\section*{Kramers oscillator strengths from the harmonics of a Kepler orbit}

\subsection*{1. Premises and conventions}

An electron of mass $m$ and charge $-e$ moves nonrelativistically around a point nucleus of charge $Ze$, held fixed at the origin. Units are SI, frequencies are angular, $\alpha=e^2/(4\pi\epsilon_0\hbar c)$ is the fine-structure constant and $a_0=\hbar/(\alpha mc)$ is the Bohr radius. The potential energy is $-\kappa/r$, and we define
\begin{equation}\label{eq:units}
\kappa=Z\alpha\hbar c,\qquad \chi=\frac{m\kappa^2}{2\hbar^2}=\frac12 Z^2\alpha^2mc^2 .
\end{equation}
A line joins a lower level $n$ to an upper level $n'=n+s$ and has frequency $\omega$. Spin is unchanged in the transition and doubles the weight of both levels, so it is left out of the counting.

\textbf{Premise 1 (levels).} Level $n$ has energy $E_n=-\chi/n^2$ and contains $n^2$ equally populated states, $2l+1$ for each $l=0,\dots,n-1$. For large $n$ a state is represented by a Kepler ellipse with this energy and angular momentum $L=(l+\frac12)\hbar$.

\textbf{Premise 2 (radiation).} The emitting region is small compared with the wavelength, and the orbit is taken as unperturbed by its own radiation. The radiated power is given by Larmor's formula,
\begin{equation}\label{eq:larmor}
P=\frac{e^2\,|\ddot{\mathbf r}|^2}{6\pi\epsilon_0c^3}=\frac{2\alpha\hbar}{3c^2}\,|\ddot{\mathbf r}|^2 .
\end{equation}

\textbf{Premise 3 (correspondence).} For $s\ll n$, the power in the $s$th harmonic of the orbit, averaged over the states of the level, equals $\hbar\omega A$. Here $A$ is the rate of spontaneous emission from $n'$ to $n$, averaged over the upper states and summed over the lower ones.

\textbf{Premise 4 (absorption and emission).} The absorption oscillator strength $f$ is defined through the cross section $\sigma_{\rm abs}$ of the line, averaged over the lower states and summed over the upper ones. Einstein's relation, which expresses detailed balance with Planck radiation, ties that cross section to $A$:
\begin{equation}\label{eq:fdef}
\int\sigma_{\rm abs}\,d\omega=\frac{2\pi^2\alpha\hbar}{m}\,f,\qquad
n'^2A=n^2\,\frac{\omega^2}{\pi^2c^2}\int\sigma_{\rm abs}\,d\omega .
\end{equation}
Eliminating the integral gives
\begin{equation}\label{eq:fA}
f(n\to n')=\frac{mc^2}{2\alpha\hbar\omega^2}\,\frac{n'^2}{n^2}\,A .
\end{equation}
Finding $f$ is thereby reduced to finding how much power an orbit radiates into each harmonic. A fifth premise, stated in Section 7, extends the result to jumps that are not small compared with $n$.

\subsection*{2. The orbit and its frequency}

A Kepler ellipse of semimajor axis $a$ has energy $-\kappa/(2a)$, and its orbital frequency $\Omega$ obeys Kepler's third law, $\Omega^2a^3=\kappa/m$. Setting the energy equal to $E_n$ gives
\begin{equation}\label{eq:orbit}
a=\frac{n^2\hbar^2}{m\kappa},\qquad \Omega_n=\frac{2\chi}{\hbar n^3},\qquad
m\Omega_na^2=n\hbar,\qquad \Omega_na=\frac{Z\alpha c}{n}.
\end{equation}

\begin{quote}
\textbf{Predict.} A periodic orbit radiates at the frequencies $s\Omega_n$, whereas a jump emits at $(E_{n'}-E_n)/\hbar$. Under what condition do the two agree?
\end{quote}

Differentiating the level formula gives $dE_n/dn=2\chi/n^3=\hbar\Omega_n$. The orbital frequency is therefore also the level spacing divided by $\hbar$, and $\omega=s\Omega_n$ to leading order in $s/n$. To this order the orbit of either level may be used in Premise 3, and we use that of level $n$.

Let $\varepsilon$ be the eccentricity, and put the perihelion on the positive $x$ axis, passed at time $t=0$. In terms of the eccentric anomaly $u$ and the mean anomaly $M=\Omega_nt$, the motion is
\begin{equation}\label{eq:kepler}
x=a(\cos u-\varepsilon),\qquad y=a\sqrt{1-\varepsilon^2}\,\sin u,\qquad M=u-\varepsilon\sin u .
\end{equation}
The last relation is Kepler's equation, and it gives $\dot u=\Omega_n/(1-\varepsilon\cos u)$. Forming $r=\sqrt{x^2+y^2}$ and $L=m(x\dot y-y\dot x)$, and using \eqref{eq:orbit}, we find
\begin{equation}\label{eq:rL}
r=a(1-\varepsilon\cos u),\qquad L=n\hbar\sqrt{1-\varepsilon^2}.
\end{equation}

\subsection*{3. Fourier amplitudes}

The coordinate $x$ is even in $M$ and $y$ is odd, so
\begin{equation}\label{eq:series}
x=\bar x+\sum_{s=1}^\infty X_s\cos sM,\qquad y=\sum_{s=1}^\infty Y_s\sin sM .
\end{equation}
The constant $\bar x$ has no acceleration and does not radiate.

\begin{quote}
\textbf{Predict.} The coefficients are integrals over $M$, but $x$ and $y$ are known as functions of $u$. How can the integrals be done without solving Kepler's equation for $u$?
\end{quote}

Integrate by parts, so that the differentials become $dx$ and $dy$, and then take $u$ as the variable. Both $u$ and $M$ run from $0$ to $\pi$. The boundary terms vanish, because $\sin sM$ and $y$ are zero at both ends. With $dx=-a\sin u\,du$,
\begin{equation}\label{eq:Xint}
X_s=\frac2\pi\int_0^\pi x\cos sM\,dM=\frac{2a}{\pi s}\int_0^\pi\sin u\,\sin(su-s\varepsilon\sin u)\,du ,
\end{equation}
and with $dy=a\sqrt{1-\varepsilon^2}\cos u\,du$,
\begin{equation}\label{eq:Yint}
Y_s=\frac2\pi\int_0^\pi y\sin sM\,dM=\frac{2a\sqrt{1-\varepsilon^2}}{\pi s}\int_0^\pi\cos u\,\cos(su-s\varepsilon\sin u)\,du .
\end{equation}
For integer $s$, Bessel's integral is
\begin{equation}\label{eq:bessel}
J_s(z)=\frac1\pi\int_0^\pi\cos(su-z\sin u)\,du .
\end{equation}
Differentiating it with respect to $z$ shows that the last integral in \eqref{eq:Xint} is $\pi J_s'(s\varepsilon)$, where a prime on a function denotes the derivative with respect to its argument. For \eqref{eq:Yint}, use
\begin{equation}
\int_0^\pi(1-\varepsilon\cos u)\cos sM\,du=\int_0^\pi\cos sM\,dM=0 .
\end{equation}
This says that $\varepsilon$ times the required integral equals $\pi J_s(s\varepsilon)$. Hence
\begin{equation}\label{eq:XY}
X_s=\frac{2a}{s}\,J_s'(s\varepsilon),\qquad
Y_s=\frac{2a}{s}\,\frac{\sqrt{1-\varepsilon^2}}{\varepsilon}\,J_s(s\varepsilon).
\end{equation}

\begin{quote}
\textbf{Predict.} Which harmonics survive on a circular orbit?
\end{quote}

For small $z$, $J_s(z)\simeq(z/2)^s/s!$. As $\varepsilon\to0$, therefore, $X_1$ and $Y_1$ tend to $a$ and all other amplitudes vanish. By Premise 3, jumps with $s>1$ are supplied by the eccentric orbits.

\subsection*{4. The power in one harmonic}

Two time derivatives multiply the $s$th terms of \eqref{eq:series} by $-(s\Omega_n)^2$. In the average over a period, products of different harmonics vanish, and each squared sine or cosine gives $\frac12$. The Larmor power \eqref{eq:larmor} thus splits into a sum of terms
\begin{equation}\label{eq:Ps}
P_s=\frac{2\alpha\hbar}{3c^2}\,(s\Omega_n)^4\,\frac{X_s^2+Y_s^2}{2}
=\frac{4\alpha\hbar}{3c^2}\,\Omega_n^4a^2s^2B_s(\varepsilon),
\end{equation}
where, by \eqref{eq:XY},
\begin{equation}\label{eq:Bs}
B_s(\varepsilon)=J_s'(s\varepsilon)^2+\frac{1-\varepsilon^2}{\varepsilon^2}\,J_s(s\varepsilon)^2 .
\end{equation}

\subsection*{5. The average over eccentricity}

\begin{quote}
\textbf{Predict.} The states of a level are equally populated. Is the resulting distribution uniform in $\varepsilon$, in $\varepsilon^2$, or in $L$?
\end{quote}

The fraction of states with a given $l$ is $(2l+1)/n^2$. By \eqref{eq:rL}, $1-\varepsilon^2=(l+\frac12)^2/n^2$, so that $|d(\varepsilon^2)/dl|=(2l+1)/n^2$ as well. For large $n$ the sum over $l$ becomes an integral with uniform weight in $\varepsilon^2$, that is, with weight $2\varepsilon\,d\varepsilon$ on the interval from $0$ to $1$. Angle brackets denote this average.

\begin{quote}
\textbf{Predict.} With $z=s\varepsilon$, the integrand $\varepsilon B_s$ is proportional to $zJ_s'^2+(s^2/z-z)J_s^2$. Use Bessel's equation, $(zJ_s')'=(s^2/z-z)J_s$, to find an antiderivative.
\end{quote}

The product rule and Bessel's equation give
\begin{equation}\label{eq:anti}
\frac{d}{dz}\bigl(zJ_sJ_s'\bigr)=zJ_s'^2+J_s\,(zJ_s')'=zJ_s'^2+\Bigl(\frac{s^2}{z}-z\Bigr)J_s^2=zB_s .
\end{equation}
Since $2\varepsilon\,d\varepsilon=2z\,dz/s^2$ and the antiderivative vanishes at $z=0$,
\begin{equation}\label{eq:Bav}
\langle B_s\rangle=\frac{2}{s^2}\Bigl[zJ_sJ_s'\Bigr]_0^s=\frac2s\,J_s(s)J_s'(s).
\end{equation}
The mean power in the harmonic is then
\begin{equation}\label{eq:Pav}
\langle P_s\rangle=\frac{8\alpha\hbar}{3c^2}\,\Omega_n^4a^2\,s\,J_s(s)J_s'(s).
\end{equation}
Premise 3 gives $A=\langle P_s\rangle/(\hbar s\Omega_n)$. Insert this in \eqref{eq:fA}, with $\omega=s\Omega_n$ and $n'^2/n^2\to1$, and use $m\Omega_na^2=n\hbar$:
\begin{equation}\label{eq:fcorr}
f(n\to n+s)=\frac{4m\Omega_na^2}{3\hbar s^2}\,J_s(s)J_s'(s)=\frac{4n}{3s^2}\,J_s(s)J_s'(s),\qquad s\ll n .
\end{equation}
The nuclear charge and the electron mass have cancelled.

\subsection*{6. High harmonics}

\begin{quote}
\textbf{Predict.} For large $s$ the cosine in $J_s(s\varepsilon)$ oscillates rapidly. Which part of which orbits escapes cancellation, and how does its extent in $u$ scale with $s$?
\end{quote}

The phase $s(u-\varepsilon\sin u)$ has slope $s(1-\varepsilon\cos u)$, which is small when $\varepsilon$ is near $1$ and $u$ is near $0$. This is the perihelion passage of a nearly parabolic orbit. There the phase is $s(1-\varepsilon)u+su^3/6$ to leading order, so the extent in $u$ scales as $s^{-1/3}$. Introduce scaled variables $\tau$ and $\xi$ by
\begin{equation}\label{eq:scale}
u=\Bigl(\frac2s\Bigr)^{1/3}\tau,\qquad 1-\varepsilon=\frac{\xi}{(2s^2)^{1/3}} .
\end{equation}
At fixed $\tau$ and $\xi$ the phase tends to $\xi\tau+\tau^3/3$. The next terms, proportional to $s(1-\varepsilon)u^3$ and $su^5$, vanish as $s^{-2/3}$, and the upper limit of $\tau$ goes to infinity. Bessel's integral \eqref{eq:bessel} then turns into Airy's integral,
\begin{equation}
\mathrm{Ai}(\xi)=\frac1\pi\int_0^\infty\cos\Bigl(\xi\tau+\frac{\tau^3}{3}\Bigr)d\tau .
\end{equation}
With $d\xi/dz=-(2/s)^{1/3}$ for the derivative, the limiting forms are
\begin{equation}\label{eq:airy}
J_s(s\varepsilon)\simeq\Bigl(\frac2s\Bigr)^{1/3}\mathrm{Ai}(\xi),\qquad
J_s'(s\varepsilon)\simeq-\Bigl(\frac2s\Bigr)^{2/3}\mathrm{Ai}'(\xi).
\end{equation}
Equation \eqref{eq:fcorr} needs them at $\xi=0$, where $\mathrm{Ai}(0)=3^{-2/3}/\Gamma(\frac23)$ and $\mathrm{Ai}'(0)=-3^{-1/3}/\Gamma(\frac13)$. Euler's reflection formula gives $\Gamma(\frac13)\Gamma(\frac23)=2\pi/\sqrt3$, and so
\begin{equation}
J_s(s)J_s'(s)\simeq\frac2s\cdot\frac13\cdot\frac{\sqrt3}{2\pi}=\frac{1}{\sqrt3\,\pi s}.
\end{equation}
Let $G_s$ be the ratio of the product to this limiting form. Then \eqref{eq:fcorr} becomes
\begin{equation}\label{eq:Gs}
f(n\to n+s)=\frac{4n}{3\sqrt3\,\pi s^3}\,G_s,\qquad G_s=\sqrt3\,\pi s\,J_s(s)J_s'(s),
\end{equation}
and $G_s\to1$ as $s\to\infty$. Evaluating the Bessel functions shows the approach to this limit:
\begin{center}
\begin{tabular}{c|ccccc}
$s$ & 1 & 2 & 5 & 10 & 50\\ \hline
$G_s$ & 0.779 & 0.860 & 0.924 & 0.953 & 0.984
\end{tabular}
\end{center}

\subsection*{7. Distributing the power over final levels}

When $s$ is comparable with $n$, the two levels have different orbits, and \eqref{eq:Gs} does not say which factors belong to which level. To separate them, sum the power over the $n^2$ states. Equation \eqref{eq:Pav}, the definition of $G_s$ and $n\Omega_na=Z\alpha c$ give
\begin{equation}\label{eq:S}
n^2\langle P_s\rangle=\frac{8Z^2\alpha^3\hbar}{3\sqrt3\,\pi}\,\Omega_n^2\,G_s
=\frac{\Omega_n}{2\pi}\cdot SG_s\cdot\Omega_n,\qquad
S=\frac{16Z^2\alpha^3\hbar}{3\sqrt3}.
\end{equation}

\begin{quote}
\textbf{Predict.} The orbital frequency appears twice in \eqref{eq:S}. What does each factor count, and what is the meaning of $S$?
\end{quote}

The factor $\Omega_n/2\pi$ is the number of perihelion passages per unit time. The other factor $\Omega_n$ is the frequency interval between neighbouring harmonics. At large $s$, then, $S$ is the energy radiated per passage and per unit frequency, summed over the angular momentum states. It depends neither on $n$ nor on $\omega$.

The scaled variables show why $n$ has dropped out. By \eqref{eq:anti} and \eqref{eq:airy}, orbits whose scaled variable exceeds $\xi$ supply the fraction $\mathrm{Ai}(\xi)\mathrm{Ai}'(\xi)/[\mathrm{Ai}(0)\mathrm{Ai}'(0)]$ of the power. This fraction is 0.23 at $\xi=1$ and 0.020 at $\xi=2$, so the emission comes from $\xi$ of order one or less. Insert \eqref{eq:scale} in \eqref{eq:rL}, keep the leading order, and use $a^3=\kappa/(m\Omega_n^2)$ with $\omega=s\Omega_n$:
\begin{equation}\label{eq:zone}
r=r_\omega(\xi+\tau^2),\qquad L^2=2m\kappa\,r_\omega\,\xi,\qquad
r_\omega=\Bigl(\frac{\kappa}{2m\omega^2}\Bigr)^{1/3}.
\end{equation}
The arc that radiates at frequency $\omega$ is thus a piece of a parabola whose size and angular momentum are independent of $n$. The depth $U$ of the potential at $r_\omega$ follows from \eqref{eq:units}:
\begin{equation}\label{eq:delta}
U=\frac{\kappa}{r_\omega}=\frac{\hbar\omega}{\delta},\qquad
\delta=\Bigl(\frac{\hbar\omega}{4\chi}\Bigr)^{1/3}.
\end{equation}
For $\delta\ll1$ the photon takes a small part of the kinetic energy on this arc, even if it changes the total energy by a large factor. Moreover, \eqref{eq:zone} gives $L=\hbar\sqrt\xi/\delta$, so many values of $l$ contribute, as the integral over eccentricity requires. The speed on the parabola at $r_\omega$ is $v=\sqrt{2U/m}=2Z\alpha c\,\delta$, and $\omega r_\omega/c=Z\alpha\delta$. Nonrelativistic motion and Premise 2 therefore both require $Z\alpha\delta\ll1$.

\textbf{Premise 5 (distribution over levels).} Let the photon energy and the magnitudes of the initial and final electron energies be small compared with $U$. Then the spectrum per passage, summed over angular momentum states, is $S$, whether the initial state is bound or free. Passages occur at the rate belonging to the initial state. The energy radiated into the frequency band belonging to a final level is carried by the photons of the transition to that level.

\begin{quote}
\textbf{Predict.} For emission from $n'$ to $n$, which of the two frequencies in \eqref{eq:S} becomes $\Omega_{n'}$?
\end{quote}

The passage rate does, because the electron starts in level $n'$. At fixed initial energy, the band belonging to the final level has width $|d\omega/dn|=\Omega_n$. Hence
\begin{equation}\label{eq:share}
n'^2A\,\hbar\omega=\frac{\Omega_{n'}}{2\pi}\,S\,\Omega_n,\qquad
\hbar\omega=\chi\Bigl(\frac1{n^2}-\frac1{n'^2}\Bigr).
\end{equation}

\subsection*{8. The Kramers formula}

Insert \eqref{eq:share} in \eqref{eq:fA} and call the result $f_{\rm K}$. Equations \eqref{eq:units} and \eqref{eq:S} give $mc^2S/\alpha=32\chi\hbar/(3\sqrt3)$, and \eqref{eq:orbit} gives $\Omega_n\Omega_{n'}=4\chi^2/(\hbar^2n^3n'^3)$. Therefore
\begin{equation}\label{eq:fK}
f_{\rm K}=\frac{mc^2S\,\Omega_n\Omega_{n'}}{4\pi\alpha\hbar^2n^2\omega^3}
=\frac{32}{3\sqrt3\,\pi}\,\frac{1}{n^5n'^3}\Bigl(\frac{\chi}{\hbar\omega}\Bigr)^3 .
\end{equation}
Defining the Gaunt factor as $G(n,n')=f/f_{\rm K}$, we arrive at
\begin{equation}\label{eq:kramers}
\boxed{\,f(n\to n')=\frac{32}{3\sqrt3\,\pi}\,\frac{1}{n^5\,n'^3}\Bigl(\frac1{n^2}-\frac1{n'^2}\Bigr)^{-3}G(n,n')\,}
\end{equation}

\begin{quote}
\textbf{Predict.} Let $n\to\infty$ at fixed $s$. What must $G$ become?
\end{quote}

The bracket tends to $2s/n^3$, so $f_{\rm K}\simeq4n/(3\sqrt3\,\pi s^3)$. Comparison with \eqref{eq:Gs} gives $G\to G_s$. In this limit, which rests on Premises 1 to 4, the Gaunt factor is the one tabulated in Section 6, and it is 0.779 for adjacent levels.

Premise 5 gives $G=1$ under two conditions. The first, $\delta\ll1$, holds for $n\gg1$, because $\hbar\omega<\chi/n^2$. The second concerns the larger of the two binding energies and requires that $|E_n|/U=(\Omega_n/4\omega)^{2/3}$ be small. Since
\begin{equation}
\frac{\omega}{\Omega_n}=\frac{ns\,(n+n')}{2n'^2}>\frac{ns}{2(n+s)},
\end{equation}
both conditions are met when $n\gg1$ and $s\gg1$, whatever the ratio $s/n$. The premises leave $G$ undetermined for small $n$.

\subsection*{9. Across the series limit}

\begin{quote}
\textbf{Predict.} As $n'\to\infty$, each line weakens as $n'^{-3}$. Does the oscillator strength per unit energy vanish at the series limit?
\end{quote}

It stays finite, because the spacing $\hbar\Omega_{n'}$ of the upper levels shrinks by the same power. Dividing \eqref{eq:fK} by that spacing gives
\begin{equation}\label{eq:dfdE}
\frac{df}{dE}=\frac{f_{\rm K}}{\hbar\Omega_{n'}}=\frac{16}{3\sqrt3\,\pi}\,\frac{\chi^2}{n^5(\hbar\omega)^3}.
\end{equation}
The label $n'$ has disappeared, so the expression can be continued to a free electron of energy $E>0$, with $\hbar\omega=E+\chi/n^2$. By \eqref{eq:fdef}, the photoionization cross section of level $n$ is then
\begin{equation}\label{eq:PI}
\sigma_n^{\rm ion}=\frac{2\pi^2\alpha\hbar^2}{m}\,\frac{df}{dE}
=\frac{64\pi}{3\sqrt3}\,\frac{\alpha a_0^2}{Z^2n^5}\Bigl(\frac{\chi}{\hbar\omega}\Bigr)^3,
\end{equation}
where we used $\hbar^2/(2m)=\chi a_0^2/Z^2$.

The inverse process is radiative recombination, in which a free electron emits a photon and lands in level $n$. Premise 5 gives its cross section directly.

\begin{quote}
\textbf{Predict.} A free electron passes the nucleus once. For a beam of flux $\Phi$, what replaces the passage rate $\Omega_{n'}/2\pi$?
\end{quote}

With momentum $p=\sqrt{2mE}$, the impact parameter is $L/p$. Angular momenta between $l\hbar$ and $(l+1)\hbar$ fill a ring of area $(2l+1)\pi\hbar^2/p^2$, which is shared by $2l+1$ states. Each state therefore has the passage rate $\Phi\pi\hbar^2/p^2$. The power emitted in captures into level $n$ is
\begin{equation}
\Phi\,\sigma_n^{\rm rec}\,\hbar\omega=\Phi\,\frac{\pi\hbar^2}{2mE}\,S\,\Omega_n .
\end{equation}
Substituting $S$ and $\Omega_n$ gives
\begin{equation}\label{eq:RR}
\sigma_n^{\rm rec}=\sigma_0\,\frac{\chi^2}{n^3E\,(E+\chi/n^2)},\qquad
\sigma_0=\frac{32\pi}{3\sqrt3}\,\alpha^3a_0^2 .
\end{equation}
Here $E$ and $\chi/n^2$ are each smaller than $\hbar\omega$, so the conditions of Premise 5 reduce to $\delta\ll1$, that is, to $n\gg1$ and $E\ll\chi$.

Detailed balance connects the two processes through the Milne relation. For $n^2$ bound states, two photon polarizations and a bare nucleus, it reads
\begin{equation}\label{eq:milne}
\sigma_n^{\rm rec}=2n^2\Bigl(\frac{\hbar\omega}{pc}\Bigr)^2\sigma_n^{\rm ion}
=\frac{n^2(\hbar\omega)^2}{mc^2E}\,\sigma_n^{\rm ion}.
\end{equation}
Inserting \eqref{eq:PI} and $mc^2=2\chi/(Z\alpha)^2$ reproduces \eqref{eq:RR}. The continuation of the oscillator strength across the series limit thus agrees with the direct count of passages.

\subsection*{10. Illustration: recombination onto Fe$^{26+}$}

Let electrons of energy $E=100$~eV strike bare iron nuclei, $Z=26$, and apply the model with $G=1$. The energy scale is $\chi=9.20$~keV. Cross sections are given in the unit $\sigma_*=10^{-22}\,\mathrm{cm}^2$, in which $\sigma_0=2.11\,\sigma_*$.

For capture into $n=10$, the binding energy is 92.0~eV and the photon carries 192~eV. Equation \eqref{eq:dfdE} gives $df/dE=0.117\ \mathrm{keV}^{-1}$, and \eqref{eq:PI} turns this into $\sigma_{10}^{\rm ion}=129\,\sigma_*$. The Milne relation \eqref{eq:milne} then yields $\sigma_{10}^{\rm rec}=9.28\,\sigma_*$.

\begin{quote}
\textbf{Predict.} By what factor does the recombination cross section fall from $n=10$ to $n=20$: by $2$, by $8$, or by something in between?
\end{quote}

With $\eta=\sqrt{\chi/E}=9.59$, equation \eqref{eq:RR} reads
\begin{equation}
\sigma_n^{\rm rec}=\sigma_0\,\frac{\eta^4}{n\,(n^2+\eta^2)} .
\end{equation}
It falls as $1/n$ for $n\ll\eta$, where the binding energy dominates the photon energy, and as $1/n^3$ for $n\gg\eta$, where the incident energy dominates. Doubling $n$ therefore divides it by a factor between $2$ and $8$, here by 5.13. The same formulas give the following values for four levels.
\begin{center}
\begin{tabular}{c|cccc}
$n$ & $\hbar\omega$ (eV) & $\delta$ & $df/dE$ (keV$^{-1}$) & $\sigma_n^{\rm rec}/\sigma_*$\\ \hline
5 & 468 & 0.233 & 0.259 & 30.5\\
10 & 192 & 0.173 & 0.117 & 9.28\\
15 & 141 & 0.156 & 0.0391 & 3.75\\
20 & 123 & 0.150 & 0.0139 & 1.81
\end{tabular}
\end{center}
The parameter $\delta$, which Premise 5 takes to be small, is below $\frac14$ in every row. It is largest for $n=5$, where the speed on the radiating arc is $v/c=0.089$ and the size parameter of Premise 2 is $\omega r_\omega/c=0.044$.

The fall of the recombination cross section steepens from $1/n$ to $1/n^3$ in the figure, which shows $\sigma_n^{\rm rec}$ on logarithmic axes for $Z=26$, $E=100$~eV and $G=1$, with $n$ treated as continuous and the four tabulated levels marked. The two limiting forms cross at $n=\eta=9.59$, where the binding energy equals the incident energy and the cross section is half of either form.

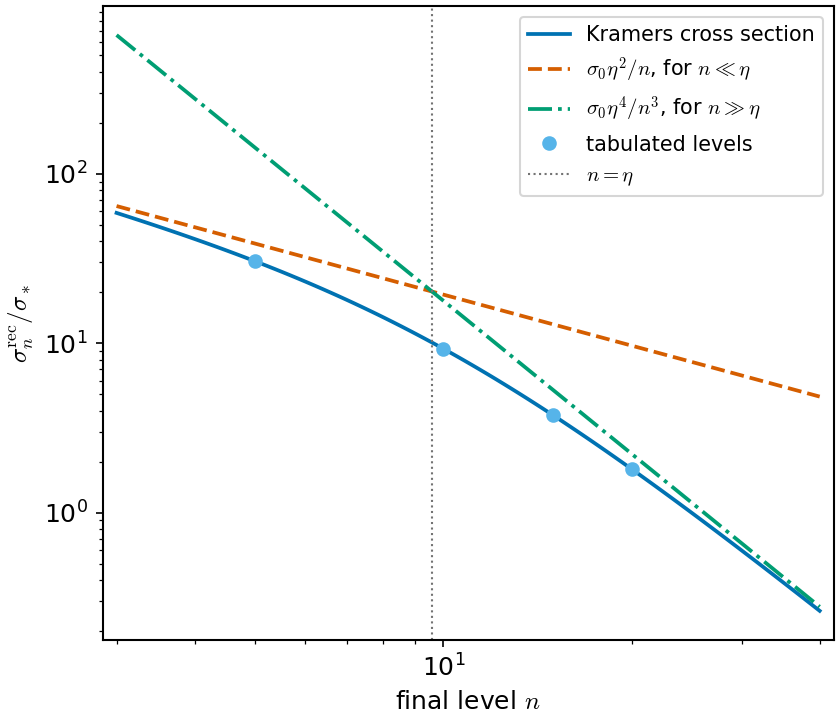

